# Weight per level and weight per energy

When a vibrating atom's bond suddenly changes, its old vibrational state is no longer a stationary state. It becomes a mixture of the new ones, and the squared overlap with each new state is that state's weight. Consider a particle of hydrogen's mass in one dimension, starting in the ground state of a harmonic well. The new potential is a Morse well, displaced by 0.04 nm, with a dissociation energy $D$ of 1.2 eV. These are model values, loosely based on hydrogen bonded to silicon.

Below $D$ the new levels are bound. Above $D$ the atom could leave, and its energies would form a continuum. A hard wall placed farther out turns that continuum back into separate levels, which a computer can find by diagonalizing a matrix. The figure shows the result for two wall positions, measured from the centre of the initial well.

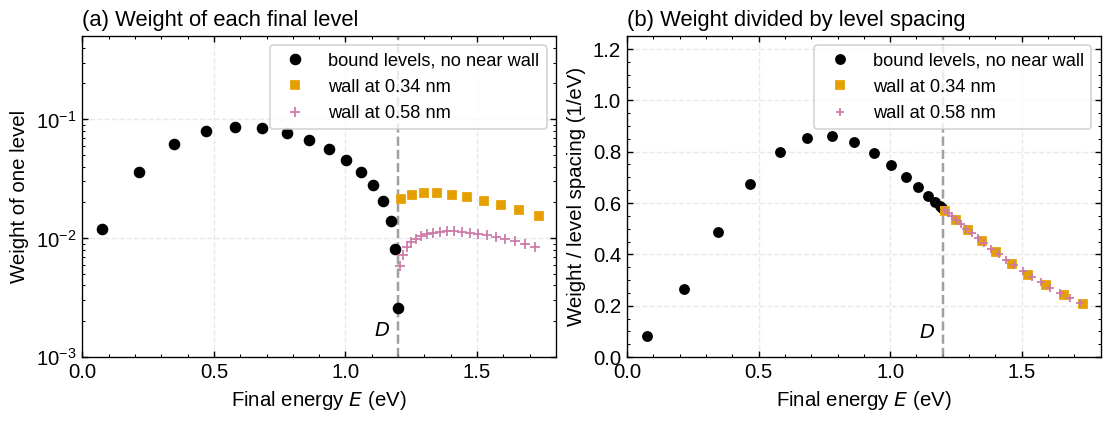

Follow the black points in (a) towards the dashed line. They plunge, and just beyond it the weights start again at a higher value, which depends on where the wall stands. In (b) each weight has been divided by the local spacing between levels. The plunge is gone, the two walls give one curve, and that curve continues the bound levels across $D$.

## Why the spacing matters

The initial state is narrow, with an rms width of only 0.009 nm, so an overlap depends on the new wavefunction in a small region near the bond. Moving a distant wall hardly changes the shape of that wavefunction at a given energy. It changes the normalization: a state with more room has less of itself near the bond.

Classical motion shows by how much. If one round trip takes a time $T$, the fraction of time spent near the bond is proportional to $1/T$. The spacing of neighbouring quantum levels is also proportional to $1/T$, since $\Delta E \approx h/T$, with $h$ Planck's constant. Weight and spacing therefore shrink together:

$$w \approx f(E)\,\Delta E .$$

Here $w$ is the weight of one level and $f(E)$ is the weight per unit energy, the quantity plotted in (b).

The same argument explains the plunge below $D$. No wall is needed there: a particle with almost enough energy to escape travels far out and returns late, so $T$ becomes long and the levels crowd together. For the last three bound levels of this well, counted downwards from $D$, the local spacings are in the ratio $1 : 3.1 : 5.2$. Read the three corresponding black weights in (a) and form their ratios. They nearly match, because $f$ changes little over this short range.

Further from $D$, $f$ itself varies, and the division can even move a maximum. Compare the energies at which the black points peak in the two panels. Between those energies the weight per level is already falling while the weight per unit energy still rises, because the levels are drawing closer together faster than their weights decrease.

## Using the law: a wall at 1.0 nm

Suppose the wall is moved out to 1.0 nm. What weight will a single level near 1.5 eV carry?

First find the new spacing. In (a), count the pink crosses between 1.4 and 1.6 eV. There are six, or about 30 levels per eV, for the wall at 0.58 nm. Moving the wall adds a length $\Delta b = 0.42$ nm in which the potential is practically flat. This stretch holds $k\,\Delta b/\pi$ additional half-waves, where $k=\sqrt{(E-D)/K}$ is the wavenumber and $K=\hbar^2/2m = 2.09\times10^{-5}$ eV nm² for this mass $m$. Differentiating with respect to energy gives the additional levels per eV:

$$\frac{\Delta b}{2\pi\sqrt{K(E-D)}}
=\frac{0.42}{2\pi\sqrt{2.09\times10^{-5}\times0.30}}
\approx 27\ \text{eV}^{-1}.$$

The new total is about 57 levels per eV, so $\Delta E \approx 1/57 \approx 0.0175$ eV.

Now read the height of the common curve at 1.5 eV in (b) and multiply it by this spacing. A separate diagonalization with the wall at 1.0 nm gives a weight of 0.00585 for the level nearest 1.5 eV. Your estimate should agree to within the accuracy of your reading.

Notice what did not have to be recalculated: the overlap. The curve in (b) already contains it, and the new wall entered only through the counting of half-waves.

**Problem.** Move the wall from 1.0 to 2.0 nm. Estimate the weight of one level near 1.5 eV, and the total weight of all levels between 1.2 and 1.5 eV. Which of the two depends on the wall?

*Answer.* The extra nanometre adds about 64 levels per eV, making 121 in all, and the weight of one level falls to about 0.0028. The total is the area under the curve in (b), about 0.14. It stays nearly the same, shared among more levels.